## Appendix A. Wall flux and the flux-weighted distribution

### A.1 Premises and conventions

The gas is defined by three premises.

- **(P1)** It consists of identical molecules of mass $m$ that do not interact with one another. Their centre-of-mass motion is classical. Away from the walls, a molecule with velocity $\mathbf v$ in internal state $j$ has the energy $\tfrac12 mv^2+E_j$, where $E_j$ is independent of position and velocity.
- **(P2)** The gas and its walls are at rest and in thermal equilibrium at temperature $T$, described by the canonical ensemble. There is no external field.
- **(P3)** The wall considered is plane and uniform along its surface, and its forces have a finite range. The reference plane $z=0$ is parallel to the wall and lies in the force-free region, where the number density is $n$.

The $z$ axis points from the gas towards the wall. The velocity has magnitude $v$, polar angle $\theta$ measured from $+z$, and azimuth $\varphi$, so that $v_z=v\cos\theta$ and $d^3v=v^2\,dv\,d\Omega$ with $d\Omega=\sin\theta\,d\theta\,d\varphi$. The translational energy is $\varepsilon=\tfrac12mv^2$.

The *one-sided flux* $J$ is the mean number of molecules that cross the reference plane in the $+z$ direction per unit area and time; crossings in the opposite direction are not subtracted. Plain brackets $\langle\cdots\rangle$ denote an average over the molecules present in a volume at one instant. Brackets $\langle\cdots\rangle_J$ denote an average over the molecules counted in $J$.

With Boltzmann's constant $k_B$, define the speed scale

$$u=\sqrt{\frac{2k_BT}{m}} .\tag{A1}$$

The substitution $t=v^2/u^2$ turns the speed integrals needed below into Euler's integral for the gamma function:

$$I_r=\int_0^\infty v^r e^{-v^2/u^2}\,dv=\frac{u^{r+1}}{2}\int_0^\infty t^{(r-1)/2}e^{-t}\,dt=\frac{u^{r+1}}{2}\,\Gamma\!\left(\frac{r+1}{2}\right),\qquad r>-1.\tag{A2}$$

In particular, $I_0=\sqrt\pi\,u/2$, $I_1=u^2/2$, $I_2=\sqrt\pi\,u^3/4$ and $I_3=u^4/2$.

### A.2 The distribution in the volume

By (P1) the energy of the gas is a sum of one-molecule terms, so the canonical weight of (P2) factorises over molecules. In the force-free region the weight of one molecule factorises again, into $e^{-mv^2/2k_BT}$ and $e^{-E_j/k_BT}$, and is independent of position. The molecules are therefore distributed uniformly there, and velocity and internal state are statistically independent.

Each Cartesian component contributes a normalisation integral $2I_0=\sqrt\pi\,u$. The normalised velocity density is thus the Maxwell distribution

$$f(\mathbf v)=f_1(v_x)f_1(v_y)f_1(v_z)=\frac{e^{-v^2/u^2}}{\pi^{3/2}u^3},\qquad f_1(v_i)=\frac{e^{-v_i^2/u^2}}{\sqrt\pi\,u}.\tag{A3}$$

Since $f$ is isotropic, integration over directions gives a factor $4\pi$. The speed density and its moments are

$$F(v)=4\pi v^2f=\frac{4v^2}{\sqrt\pi\,u^3}\,e^{-v^2/u^2},\qquad \langle v^r\rangle=\frac{4I_{r+2}}{\sqrt\pi\,u^3}=\frac{2u^r}{\sqrt\pi}\,\Gamma\!\left(\frac{r+3}{2}\right).\tag{A4}$$

The cases $r=1$ and $r=2$ give

$$\langle v\rangle=\frac{2u}{\sqrt\pi}=\sqrt{\frac{8k_BT}{\pi m}},\qquad \langle\varepsilon\rangle=\frac m2\cdot\frac{3u^2}{2}=\frac32k_BT.\tag{A5}$$

### A.3 Counting the crossings

Consider an area $dA$ of the reference plane and the molecules with velocities in $d^3v$ around $\mathbf v$, with $v_z>0$. By (P1) and (P3) they move in straight lines near the plane. Such a molecule crosses $dA$ during a short time $dt$ if it starts inside the oblique cylinder swept out by displacing $dA$ through $-\mathbf v\,dt$, and it misses $dA$ otherwise. The cylinder has height $v_z\,dt$ and hence volume $v_z\,dt\,dA$. Its mean content of the molecules in question is this volume times $nf(\mathbf v)\,d^3v$. Division by $dA\,dt$ gives

$$dJ=n\,v_z\,f(\mathbf v)\,d^3v,\qquad v_z>0.\tag{A6}$$

In spherical coordinates, with $v^2f=F/4\pi$, this reads

$$dJ=n\,vF(v)\,dv\;\frac{\cos\theta\,d\Omega}{4\pi}.\tag{A7}$$

The speed integral is $\langle v\rangle$. The angular integral extends over the hemisphere $\theta<\pi/2$ and equals

$$\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi .\tag{A8}$$

Consequently

$$J=\frac14\,n\langle v\rangle=n\sqrt{\frac{k_BT}{2\pi m}} .\tag{A9}$$

The first equality uses isotropy but not the form of $F$, so it holds for any isotropic distribution with a finite mean speed. The second inserts the Maxwell value (A5). Integrating (A6) in Cartesian coordinates gives the same result: the tangential factors integrate to one, leaving $J=nI_1/(\sqrt\pi\,u)=nu/(2\sqrt\pi)$.

Because $f$ is even in $v_z$, the flux in the $-z$ direction also has magnitude $J$, and the net particle flux vanishes.

### A.4 Directions and speeds of the crossing molecules

The fraction of all crossings made with velocity in $d^3v$ is $dJ/J$. Dividing (A6) by (A9) defines the flux-weighted distribution

$$g(\mathbf v)=\frac{4v_z}{\langle v\rangle}f(\mathbf v)=\frac{2v_z}{\pi u^4}\,e^{-v^2/u^2},\qquad v_z>0,\tag{A10}$$

with $g=0$ for $v_z\le0$. In spherical coordinates it separates:

$$g(\mathbf v)\,d^3v=\left[\frac{\cos\theta}{\pi}\,d\Omega\right]\left[\frac{2v^3}{u^4}\,e^{-v^2/u^2}\,dv\right].\tag{A11}$$

The first bracket integrates to one by (A8), and the second because $I_3=u^4/2$. Direction and speed are therefore independent random variables among the crossing molecules.

**Angular law.** The first bracket is the cosine law: the flux per unit solid angle is

$$\frac{dJ}{d\Omega}=\frac{J}{\pi}\cos\theta .\tag{A12}$$

Integration over $\varphi$ gives the density $2\cos\theta\sin\theta$ for the polar angle. The fraction of crossings within a cone of half-angle $\theta_0\le\pi/2$ about the normal, and the mean direction cosine, are then

$$\int_0^{\theta_0}2\cos\theta\sin\theta\,d\theta=\sin^2\theta_0,\qquad \langle\cos\theta\rangle_J=\int_0^{\pi/2}2\cos^2\theta\sin\theta\,d\theta=\frac23 .\tag{A13}$$

Half of the flux thus lies within $\pi/4$ of the normal.

**Speed law.** The second bracket of (A11) is the speed density

$$G(v)=\frac{vF(v)}{\langle v\rangle}=\frac12\left(\frac{m}{k_BT}\right)^2v^3\,e^{-mv^2/2k_BT}.\tag{A14}$$

It carries one more power of $v$ than $F$, because the volume of the cylinder in Section A.3 is proportional to the speed. The condition $d\ln G/dv=3/v-2v/u^2=0$ places its maximum at $v=\sqrt{3/2}\,u=\sqrt{3k_BT/m}$. Its moments follow from (A2):

$$\langle v^r\rangle_J=\frac{\langle v^{r+1}\rangle}{\langle v\rangle}=\frac{2I_{r+3}}{u^4}=u^r\,\Gamma\!\left(2+\frac r2\right).\tag{A15}$$

For $r=1$, with $\Gamma(5/2)=3\sqrt\pi/4$,

$$\langle v\rangle_J=\frac{3\sqrt\pi}{4}\,u=\frac{3\pi}{8}\,\langle v\rangle .\tag{A16}$$

The extra power of $v$ in (A14) shifts the crossing molecules towards higher speeds, as the figure shows by comparing $uG$ with $uF$ as functions of $v/u$, a form in which neither curve depends on $T$ or $m$. Since $G/F=v/\langle v\rangle$, the curves intersect at $\langle v\rangle$ = 1.13 $u$: slower molecules are under-represented in the flux and faster ones are over-represented. The mean speed of the crossing molecules, $\langle v\rangle_J$ = 1.33 $u$, accordingly lies above the volume average.

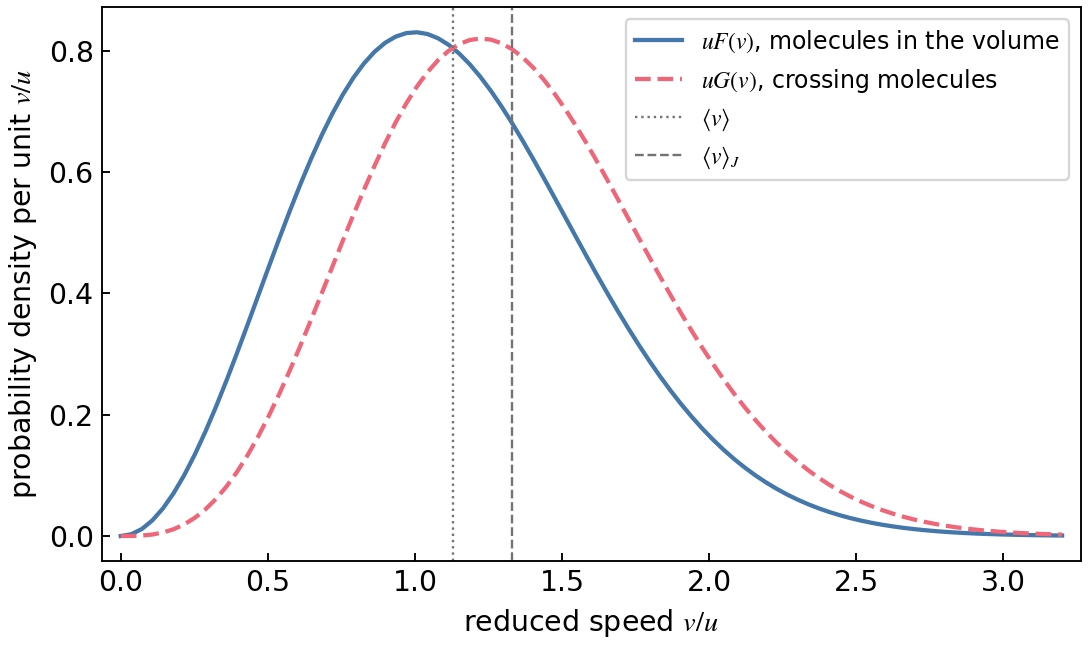

### A.5 Energy per crossing molecule

Substitute $v^2=2\varepsilon/m$ and $v\,dv=d\varepsilon/m$ in (A14), so that $v^3dv=2\varepsilon\,d\varepsilon/m^2$. The translational energy is then distributed as

$$G(v)\,dv=\frac{\varepsilon}{(k_BT)^2}\,e^{-\varepsilon/k_BT}\,d\varepsilon .\tag{A17}$$

Its mean follows from this density, or from (A15) with $r=2$ and $\Gamma(3)=2$:

$$\langle\varepsilon\rangle_J=\frac m2\cdot2u^2=2k_BT.\tag{A18}$$

This exceeds the volume average (A5) by $\tfrac12k_BT$. To locate the excess, write (A10) in Cartesian form:

$$g(\mathbf v)=f_1(v_x)\,f_1(v_y)\;\frac{2v_z}{u^2}\,e^{-v_z^2/u^2}.\tag{A19}$$

The tangential components keep their Maxwell distributions. Each has mean square $2I_2/(\sqrt\pi\,u)=u^2/2$ and contributes $\tfrac12k_BT$. The normal component has

$$\langle v_z\rangle_J=\frac{2I_2}{u^2}=\frac{\sqrt\pi}{2}\,u,\qquad \langle v_z^2\rangle_J=\frac{2I_3}{u^2}=u^2,\tag{A20}$$

and contributes $\tfrac12mu^2=k_BT$. The whole excess therefore resides in the normal motion.

The weight $v_z$ in (A6) does not involve the internal state, which is independent of velocity by Section A.2. The crossing molecules consequently have the same internal-state populations as those in the volume. The one-sided flux of translational energy is

$$Q=J\langle\varepsilon\rangle_J=2k_BT\,J.\tag{A21}$$

### A.6 Momentum flux and pressure

Each crossing molecule carries the normal momentum $mv_z$. By (A9) and (A20), those moving towards the wall deliver, per unit area and time,

$$\Pi_+=J\,m\langle v_z\rangle_J=\frac{nu}{2\sqrt\pi}\cdot\frac{\sqrt\pi\,mu}{2}=\frac{nmu^2}{4}=\frac12\,nk_BT.\tag{A22}$$

The tangential momentum they deliver averages to zero, since (A19) is even in $v_x$ and $v_y$.

Now consider the layer between the reference plane and the wall. Molecules with $v_z<0$ leave it at the rate $n|v_z|f\,d^3v$ per unit area, and each removes the momentum $-m|v_z|$. Their departure therefore adds $z$ momentum to the layer at the rate

$$\Pi_-=nm\int_{v_z<0}v_z^2\,f(\mathbf v)\,d^3v=\Pi_+ ,\tag{A23}$$

where the last step uses the evenness of $f$ in $v_z$.

In equilibrium the mean momentum in the layer is constant, and by the uniformity in (P3) there is no net sideways transport into any part of it. The force of the wall on the molecules must then cancel the gain $\Pi_++\Pi_-$. By Newton's third law the molecules push on the wall with an equal and opposite force, whose value per unit area is the pressure:

$$P=\Pi_++\Pi_-=nk_BT.\tag{A24}$$

The arriving molecules supply half of the pressure and the departing molecules the other half. No law of reflection entered the argument, because equilibrium fixes the distribution of the departing molecules at the reference plane.

The mechanical pressure (A24) agrees with the thermodynamic one. For $N$ molecules moving freely in a volume $V$, the factorisation of Section A.2 gives the partition function $Z=(V\zeta)^N/N!$, where $\zeta(T)$ collects the momentum integral and the sum over internal states and is independent of $V$. Hence $P=k_BT\,(\partial\ln Z/\partial V)_{T,N}=Nk_BT/V$.

Eliminating $n$ between (A9) and (A24) gives the flux in terms of the pressure, valid under (P1)–(P3):

$$\boxed{\,J=\frac14\,n\langle v\rangle=\frac{P}{\sqrt{2\pi mk_BT}}\,}\tag{A25}$$

### A.7 The upper bound on a sublimation rate

Three further premises connect (A25) with the loss of molecules from a solid.

- **(S1)** The wall is the plane surface of a solid made of the same molecules as the gas. At temperature $T$ it coexists with a vapour that obeys (P1)–(P3) and has the saturation pressure $P_s$.
- **(S2)** An arriving molecule is either captured by the solid or returned to the gas. The capture probability, averaged over internal states, is $s(\mathbf v)$, with $0\le s\le1$.
- **(S3)** The surface is held at $T$. Its capture probability, and the rate and velocity distribution of the molecules it emits, stay unchanged when the vapour is altered or removed.

At saturation the arriving flux is $J_s=P_s/\sqrt{2\pi mk_BT}$. The captured fraction is the flux-weighted average

$$\alpha=\int s(\mathbf v)\,g(\mathbf v)\,d^3v,\qquad 0\le\alpha\le1,\tag{A26}$$

where the bounds follow because $g$ is non-negative and normalised. At coexistence the solid neither grows nor shrinks, so the emitted flux equals the captured flux $\alpha J_s$. By (S3) the emitted flux keeps this value away from saturation.

If the arriving molecules have the equilibrium distribution for temperature $T$ and a pressure $P$, the captured flux is $\alpha P/\sqrt{2\pi mk_BT}$. The net loss per unit area and time is then given by the Hertz–Knudsen equation

$$\Phi=\frac{\alpha\,(P_s-P)}{\sqrt{2\pi mk_BT}} .\tag{A27}$$

For any distribution of arriving molecules the captured flux is non-negative, so that

$$\Phi\le\alpha J_s\le J_s=\frac{P_s}{\sqrt{2\pi mk_BT}} .\tag{A28}$$

The maximum $J_s$ is reached when $\alpha=1$ and no molecules return to the surface.

For $\alpha=1$ nothing is reflected, so at saturation the departing half of the Maxwell distribution consists entirely of emitted molecules. By (S3) the surface emits the same stream into vacuum. That stream is the mirror image of (A10): it obeys the cosine law about the outward normal, has the speed density (A14), and carries $2k_BT$ of translational energy per molecule. With no arriving molecules, $\Pi_+$ is absent from (A24), and the recoil pressure on the surface is $\Pi_-=P_s/2$.

A solid of mass density $\rho$ contains $\rho/m$ molecules per unit volume, so its surface recedes at the speed $m\Phi/\rho$. The greatest recession speed, and the shortest time in which a film of thickness $d$ with one free face can disappear, are

$$w_{\max}=\frac{mJ_s}{\rho}=\frac{P_s}{\rho}\sqrt{\frac{m}{2\pi k_BT}},\qquad t_{\min}=\frac{d}{w_{\max}} .\tag{A29}$$

### A.8 Illustration: model ice on a cold wafer at 200 K

A wafer held at $T$ = 200 K in an evacuated process chamber carries a film of water ice of thickness $d$ = 500 nm. The film is represented by a model solid that obeys (S1)–(S3), with molecular mass $m$ = 18 amu, an assumed saturation pressure $P_s$ = 0.2 Pa and an assumed density $\rho$ = 900 kg/m³. The results that depend on these two assumed parameters are those of the model.

By (A24) the saturated vapour has the number density $n_s=P_s/k_BT$ = 7.24 × 10¹⁹ m⁻³, and by (A5) its mean speed is $\langle v\rangle$ = 485 m/s. For $\alpha=1$ and no returning molecules, the emitted stream has the following properties.

| Quantity | Formula | Value |
|---|---|---|
| Mean speed of emitted molecules | $3\pi\langle v\rangle/8$ | 571 m/s |
| Mean translational energy per molecule | $2k_BT$ | 34.5 meV |
| Translational energy flux | $2k_BT\,J_s$ | 48.5 W/m² |
| Recoil pressure | $P_s/2$ | 0.10 Pa |

The maximum sublimation rate of the model ice is $J_s=n_s\langle v\rangle/4$ = 8.78 × 10²¹ molecules per square metre per second, or a mass flux $mJ_s$ = 2.63 × 10⁻⁴ kg m⁻² s⁻¹. By (A29) its surface recedes at no more than 292 nm/s, and the film needs at least 1.71 s to leave the wafer.